\section*{Crossover between generation and diffusion dark current}

\textbf{Lecturer:} A reverse-biased photodiode in the dark collects carriers generated in its depletion layer and carriers that diffuse in from the neutral material behind it. We shall find the temperature at which these two currents are equal. Our diode is a planar, abrupt n$^+$p junction in steady state, with fully ionised acceptors of density $N_A$ on the p side and a much larger donor density on the n side. On the p side the carriers obey Boltzmann statistics, with intrinsic density $n_i$. The reverse bias $V_R$ counts as positive, $q$ is the elementary charge, $k$ is Boltzmann's constant and $V_T=kT/q$. Currents are magnitudes per unit area. The model has one kind of generation centre, spread uniformly. It contains no tunnelling, no avalanche multiplication, no perimeter current and no hole current from the n side.

\subsection*{Problem 1. The generation rate}

\textbf{Lecturer:} Let $n$ and $p$ be the electron and hole densities. For centres at energy $E_t$ with field-independent capture times $\tau_n$ and $\tau_p$, the Shockley--Read--Hall law gives the net recombination rate
\begin{equation}\label{srh}
U=\frac{np-n_i^2}{\tau_p(n+n_1)+\tau_n(p+p_1)} .
\end{equation}
Here $n_1=n_ie^{\xi}$, $p_1=n_ie^{-\xi}$ and $\xi=(E_t-E_i)/kT$, with $E_i$ the intrinsic level. Take the quasi-Fermi levels as flat across the depletion layer, so that $np=n_i^2e^{-V_R/V_T}$ there. Find the net generation rate $G=-U$.

\paragraph{Solution.}
\textbf{Student:} The numerator of $G$ is $fn_i^2$, with $f=1-e^{-V_R/V_T}$. So I expect generation to scale as $n_i^2$.

\textbf{Lecturer:} The denominator contains $n_i$ too. Define the generation lifetime and two threshold densities by
\begin{equation}\label{tg}
\tau_g=\tau_pe^{\xi}+\tau_ne^{-\xi},\qquad n_g=\frac{n_i\tau_g}{\tau_p},\qquad p_g=\frac{n_i\tau_g}{\tau_n}.
\end{equation}
The denominator becomes $n_i\tau_g+\tau_pn+\tau_np$, and therefore
\begin{equation}\label{G}
G=\frac{fn_i}{\tau_g}\,\frac{1}{1+n/n_g+p/p_g}.
\end{equation}
Where $n\ll n_g$ and $p\ll p_g$, the rate sits on a plateau $fn_i/\tau_g$.

\textbf{Student:} Why introduce a new lifetime when we already have two?

\textbf{Lecturer:} Because it depends on the position of the level as well. The inequality between arithmetic and geometric means gives $\tau_g\ge2\sqrt{\tau_n\tau_p}$. For $\tau_n=\tau_p=\tau$ we get $\tau_g=2\tau\cosh\xi$, so in our convention the factor 2 of a centre at the intrinsic level is inside $\tau_g$.

\subsection*{Problem 2. The generation current}

\textbf{Lecturer:} Integrate $G$ across the depletion layer. Use the depletion approximation with permittivity $\varepsilon$, and assume $n_g,p_g\ll N_A$ and $V_R\gg V_T$.

\paragraph{Solution.}
\textbf{Student:} I multiply the plateau by the depletion width.

\textbf{Lecturer:} At the edge of that layer $p=N_A\gg p_g$, so you would count a region that is far below the plateau. Measure $y$ from that edge towards the junction. Poisson's equation gives the potential relative to the neutral p region as $\psi=qN_Ay^2/2\varepsilon$. The flat quasi-Fermi levels give
\begin{equation}
p=N_Ae^{-\psi/V_T},\qquad n=\frac{n_i^2}{N_A}e^{(\psi-V_R)/V_T}.
\end{equation}
Hence $p/p_g=e^{(\psi_1-\psi)/V_T}$ and $n/n_g=e^{(\psi-\psi_2)/V_T}$, where
\begin{equation}\label{psi}
\psi_1=V_T\ln\frac{N_A}{p_g},\qquad \psi_2=V_R+V_T\ln\frac{N_An_g}{n_i^2}.
\end{equation}
The plateau extends from $\psi_1$ to $\psi_2$. Its two edges are well separated, since $\psi_2-\psi_1=V_R+V_T\ln(\tau_g^2/\tau_n\tau_p)$ exceeds $V_R$.

\textbf{Student:} But those edges are soft. Where do you cut?

\textbf{Lecturer:} At half height. Each edge has the form $1/(1+e^{-v})$, where $v$ is the potential measured inwards from that edge in units of $V_T$. The deficit below 1 at $+v$ equals the value at $-v$, so a sharp step at $v=0$ preserves the area. Treating $dy/d\psi$ as constant across each edge, we obtain the generating width
\begin{equation}\label{W}
W=\sqrt{\frac{2\varepsilon}{qN_A}}\left(\sqrt{\psi_2}-\sqrt{\psi_1}\right).
\end{equation}
From here on $W$ means this part of the depletion layer. The field separates each pair, which sends one elementary charge round the circuit, so
\begin{equation}\label{Jg}
J_{\rm gen}=\frac{qfn_iW}{\tau_g}.
\end{equation}

\subsection*{Problem 3. The diffusion current}

\textbf{Lecturer:} Behind the depletion layer lies a field-free p region $0<x<H$, with electron diffusion coefficient $D$ and equilibrium electron density $n_0=n_i^2/N_A$. Its back boundary at $x=H$ has recombination velocity $S$. Find the electron current into the junction at $x=0$.

\paragraph{Solution.}
\textbf{Student:} Without a field, why should anything flow?

\textbf{Lecturer:} Because the junction lowers the density at $x=0$ to $n_0e^{-V_R/V_T}$, which sets up a gradient. In this region $p=N_A\gg p_g$ and $n\le n_0$, so the term $\tau_np$ dominates the denominator of \eqref{srh}. With $\delta=n-n_0$ we then have $U=\delta/\tau_n$, and the continuity equation and its boundary conditions read
\begin{equation}
D\delta''=\frac{\delta}{\tau_n},\qquad \delta(0)=-fn_0,\qquad -D\delta'(H)=S\delta(H).
\end{equation}
Introduce the diffusion length $L=\sqrt{D\tau_n}$ and the ratio $s=SL/D$. The combination of hyperbolic functions that meets both conditions is
\begin{equation}
\delta(x)=-fn_0\,\frac{\cosh[(H-x)/L]+s\sinh[(H-x)/L]}{\cosh(H/L)+s\sinh(H/L)}.
\end{equation}
The electron flux towards the junction is $D\delta'(0)$, which gives
\begin{equation}\label{Jd}
J_{\rm diff}=\frac{qfDn_i^2}{N_A\Lambda},\qquad \Lambda=L\,\frac{1+s\tanh(H/L)}{s+\tanh(H/L)}.
\end{equation}
For $H\gg L$ the hyperbolic tangent tends to 1 and $\Lambda\to L$, whatever $S$ is. The current is then $qfn_0L/\tau_n$, as if a layer of depth $L$ generated electrons at the rate $fn_0/\tau_n$.

\textbf{Student:} For finite $H$, a back contact that absorbs electrons ought to reduce the current.

\textbf{Lecturer:} It increases it. Differentiating gives
\begin{equation}
\frac{\partial\Lambda}{\partial s}=-L\,\frac{1-\tanh^2(H/L)}{[s+\tanh(H/L)]^2}<0 .
\end{equation}
Thus $\Lambda$ falls from $L\coth(H/L)$ for a reflecting boundary, $S=0$, to $L\tanh(H/L)$ for an absorbing one, $S\to\infty$. The boundary drives $n$ towards $n_0$. Since the junction has pulled $n$ below $n_0$, the boundary acts as a source of electrons.

\subsection*{Problem 4. The condition for equal currents}

\textbf{Lecturer:} Find the condition for $J_{\rm diff}=J_{\rm gen}$, and check it against the premise $p_g\ll N_A$.

\paragraph{Solution.}
\textbf{Student:} I divide \eqref{Jd} by \eqref{Jg}. The factor $f$ cancels, and so does one power of $n_i$:
\begin{equation}\label{R}
R=\frac{J_{\rm diff}}{J_{\rm gen}}=\frac{Dn_i\tau_g}{N_AW\Lambda}.
\end{equation}

\textbf{Lecturer:} Setting $R=1$ defines the crossover temperature $T^*$:
\begin{equation}\label{cross}
n_i(T^*)=\frac{N_AW\Lambda}{D\tau_g}.
\end{equation}
For a substrate much thicker than the diffusion length this becomes
\begin{equation}\label{thick}
\boxed{n_i(T^*)=\frac{N_AWL}{D\tau_g}}
\end{equation}
with the right-hand side evaluated at $T^*$.

\textbf{Student:} How do you know that the material has not turned intrinsic by that temperature?

\textbf{Lecturer:} Multiply \eqref{cross} by $\tau_g/(\tau_nN_A)$ and use $D\tau_n=L^2$:
\begin{equation}\label{check}
\frac{p_g(T^*)}{N_A}=\frac{W\Lambda}{L^2}.
\end{equation}
The premise holds at the crossover if $W\Lambda\ll L^2$, which for the thick substrate means $W\ll L$. With equal capture times $n_g=p_g\ge2n_i$, so the same inequality secures $n_g\ll N_A$ and $n_i\ll N_A$.

\subsection*{Problem 5. Which current wins above the crossover?}

\textbf{Lecturer:} Assume that $D$, $\tau_n$, $\tau_p$, $S$, $H$, $\varepsilon$, the band edges $E_c$ and $E_v$, and the level $E_t$ between them are independent of temperature. Let the effective densities of states $N_c$ and $N_v$ vary as $T^{3/2}$. Determine whether $R$ rises with $T$, first at fixed $W$ and then with $W$ from \eqref{W}.

\paragraph{Solution.}
\textbf{Student:} I doubt that it must rise. For a level far from $E_i$, the lifetime $\tau_g$ falls on heating, and that works against $n_i$.

\textbf{Lecturer:} What enters \eqref{R} is their product,
\begin{equation}
n_i\tau_g=\tau_pN_ce^{-(E_c-E_t)/kT}+\tau_nN_ve^{-(E_t-E_v)/kT}.
\end{equation}
Both terms increase with $T$ for any level inside the gap. At fixed $W$, therefore, $R$ increases strictly.

\textbf{Student:} But $W$ is not fixed. By \eqref{psi}, both edges of the plateau, $\psi_1$ and $\psi_2$, depend on temperature.

\textbf{Lecturer:} We can bound that effect for the model we shall use from now on: a midgap centre, $\tau_n=\tau_p=\tau$, and $N_c=N_v=N=N_0(T/T_0)^{3/2}$, with $T_0$ a reference temperature. Then $\tau_g=2\tau$ and $n_g=p_g=2n_i$. With the gap $E_g=E_c-E_v$,
\begin{equation}\label{ni}
n_i=Ne^{-E_g/2kT},\qquad \gamma\equiv\frac{d\ln n_i}{dT}=\frac{3}{2T}+\frac{E_g}{2kT^2}.
\end{equation}
Impose three conditions:
\begin{equation}\label{cond}
2N_A<N,\qquad N_A\ge2e\,n_i,\qquad qV_R\ge\tfrac32E_g .
\end{equation}
Differentiating \eqref{psi}, with a dot for $d/dT$, gives
\begin{equation}
\dot\psi_1=\frac{\psi_1}{T}-V_T\gamma,\qquad \dot\psi_2=\frac{k}{q}\left(\ln\frac{2N_A}{N}-\frac32\right).
\end{equation}
The first condition makes $\dot\psi_2$ negative, and it keeps $\psi_1=E_g/2q+V_T\ln(N_A/2N)$ below $E_g/2q$. The second gives $\psi_1\ge V_T$, and hence $\dot\psi_1>-V_T\gamma$. The third then gives $\psi_2>\psi_1+V_R>4\psi_1$, so that $\sqrt{\psi_2}-\sqrt{\psi_1}>\sqrt{\psi_1}$. Together these imply
\begin{equation}
\frac{d\ln W}{dT}=\frac{\dot\psi_2/\sqrt{\psi_2}-\dot\psi_1/\sqrt{\psi_1}}{2\left(\sqrt{\psi_2}-\sqrt{\psi_1}\right)}<\frac{V_T\gamma}{2\psi_1}\le\frac{\gamma}{2}.
\end{equation}

\textbf{Student:} So the width grows at less than half the relative rate of $n_i$, and $d\ln R/dT>\gamma/2>0$.

\textbf{Lecturer:} Yes, and an interval of temperature on which \eqref{cond} holds therefore contains at most one crossover. Generation dominates below $T^*$ and diffusion dominates above it.

\subsection*{Problem 6. From a density to a temperature}

\textbf{Lecturer:} Call the right-hand side of \eqref{cross} $n^*$. Solve $n_i(T^*)=n^*$ for a given $n^*$, and find which way $T^*$ moves when $\tau$ is increased in a thick substrate.

\paragraph{Solution.}
\textbf{Student:} The temperature appears in both the prefactor and the exponent of \eqref{ni}, so taking a logarithm does not isolate it.

\textbf{Lecturer:} Put $z=E_g/3kT^*$. The equation becomes
\begin{equation}
n^*=N_0\left(\frac{E_g}{3kT_0}\right)^{3/2}\left(ze^{z}\right)^{-3/2}.
\end{equation}
The inverse of $ze^z$ for positive $z$ is the principal branch of Lambert's function, which we write as $\mathcal W$. Thus
\begin{equation}\label{T}
T^*=\frac{E_g}{3k\,\mathcal W\!\left[\dfrac{E_g}{3kT_0}\left(\dfrac{N_0}{n^*}\right)^{2/3}\right]}.
\end{equation}
Since $n^*$ contains $W$, we must insert the width that belongs to the resulting temperature.

\textbf{Student:} A longer lifetime means less dark current, so surely it postpones the crossover.

\textbf{Lecturer:} Compare the two scalings. In our model $W$ does not depend on $\tau$, so $J_{\rm gen}\propto1/\tau$. For the thick substrate $J_{\rm diff}\propto1/L\propto1/\sqrt\tau$. Both currents fall, but their ratio $R$ grows as $\sqrt\tau$ at every temperature. Because $R$ also increases with $T$, it reaches 1 at a lower temperature.

\subsection*{Problem 7. A photodiode in a p-well}

\textbf{Lecturer:} The photodiode sits in a p-well with $N_A=10^{17}\,\mathrm{cm^{-3}}$ and is biased to $V_R=2\,\mathrm{V}$. We use a model semiconductor with these assumed parameters: $E_g=1.1\,\mathrm{eV}$, $N_0=2 \times 10^{19}\,\mathrm{cm^{-3}}$ at $T_0=300\,\mathrm{K}$, relative permittivity $12$, $D=10\,\mathrm{cm^2/s}$ and $\tau=10\,\mu\mathrm{s}$. The results belong to this model. Find the crossover between $T_0$ and $650\,\mathrm{K}$, first with the well doping continued to a depth $H\gg L$, then for an assumed neutral thickness $H=5\,\mu\mathrm{m}$.

\paragraph{Solution.}
\textbf{Student:} The parameters give $L=100\,\mu\mathrm{m}$ and $\tau_g=20\,\mu\mathrm{s}$. The bias meets the third condition of \eqref{cond}. The first holds at the cold end and the second at the hot end; since $N$ and $n_i$ increase with $T$, both hold throughout. At $T_0$ I find $n_i=1.15 \times 10^{10}\,\mathrm{cm^{-3}}$ and $W=107\,\mathrm{nm}$, so for the deep well
\begin{equation}
J_{\rm gen}=9.89 \times 10^{-10}\,\mathrm{A/cm^2},\qquad J_{\rm diff}=2.13 \times 10^{-13}\,\mathrm{A/cm^2}.
\end{equation}
Generation dominates, so the crossover lies above $T_0$.

\textbf{Lecturer:} Using that width in \eqref{thick} and \eqref{T} gives a first estimate of $472.4\,\mathrm{K}$. Recomputing $W$ there gives $474.7\,\mathrm{K}$. Solving $R=1$ numerically with the temperature-dependent width gives
\begin{equation}
T^*=474.7\,\mathrm{K},\qquad n_i(T^*)=5.77 \times 10^{13}\,\mathrm{cm^{-3}},
\end{equation}
where each current equals $5.33 \times 10^{-6}\,\mathrm{A/cm^2}$.

\textbf{Student:} The shallow well has $H/L=0.050$. You cannot use the thick-substrate formula for that.

\textbf{Lecturer:} We need \eqref{cross}, with $\Lambda$ from \eqref{Jd}. The two extreme back boundaries give the following crossovers, listed with the deep well; $W$ and $n_i$ are taken at $T^*$.

\begin{center}
\begin{tabular}{lcccc}
Well & $\Lambda$ ($\mu$m) & $W$ (nm) & $n_i$ (cm$^{-3}$) & $T^*$ (K)\\
\hline
shallow, absorbing & $5.00$ & $111$ & $2.78 \times 10^{12}$ & $394$\\
deep & $100$ & $115$ & $5.77 \times 10^{13}$ & $475$\\
shallow, reflecting & $2000$ & $123$ & $1.23 \times 10^{15}$ & $595$
\end{tabular}
\end{center}

\textbf{Student:} Do the sharp edges and the premise $p_g\ll N_A$ survive at those temperatures?

\textbf{Lecturer:} The ratio \eqref{check} is largest in the last row, where it is $0.025$. To test the edges, integrate \eqref{G} numerically from $y=0$ to the point where $n$ reaches $N_A$. In the order of the rows, the integral exceeds $fn_iW/\tau_g$ by $0.26$, $0.51$ and $1.4$ per cent.

\textbf{Student:} Then the well doping does not fix the crossover by itself, even for a given centre and bias.

\textbf{Lecturer:} For the shallow well the back boundary enters too. As $S$ increases from zero, $\Lambda$ decreases, and $T^*$ falls steadily from $595\,\mathrm{K}$ towards $394\,\mathrm{K}$. At $S=D/L=1000\,\mathrm{cm/s}$ we have $s=1$, and \eqref{Jd} gives $\Lambda=L$ for any thickness. With that boundary, or with a well much deeper than $L$, the condition $n_i(T^*)=N_AWL/(D\tau_g)$ applies: the model photodiode is dominated by generation below $475\,\mathrm{K}$ and by diffusion above it.

Each diffusion current climbs more steeply than the generation current and crosses it once: at $394\,\mathrm{K}$ for the shallow well with an absorbing boundary, at $475\,\mathrm{K}$ for the deep well and at $595\,\mathrm{K}$ for the shallow well with a reflecting boundary. The curves are \eqref{Jg} and \eqref{Jd} against temperature, for $N_A=10^{17}\,\mathrm{cm^{-3}}$, $V_R=2\,\mathrm{V}$, $\tau=10\,\mu\mathrm{s}$ and, in the shallow well, $H=5\,\mu\mathrm{m}$. All three cases share the same $J_{\rm gen}$; the back boundary moves the crossover by scaling $J_{\rm diff}$ through the factor $1/\Lambda$.

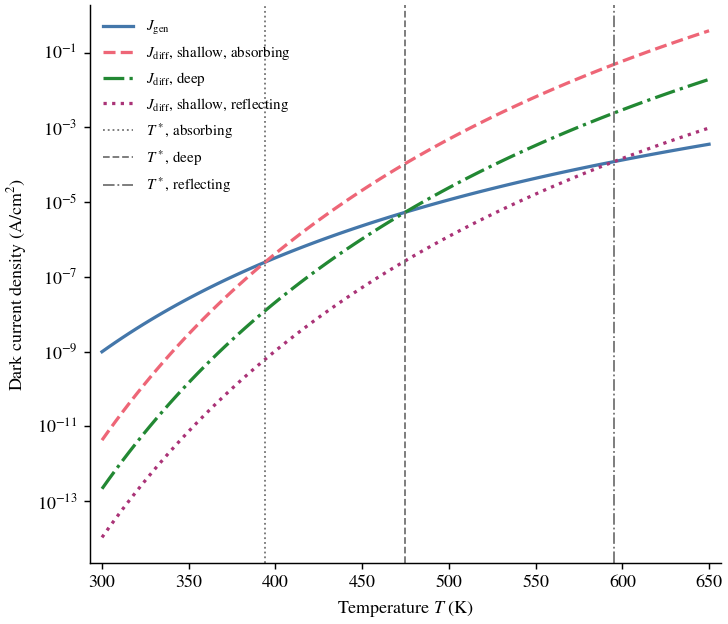

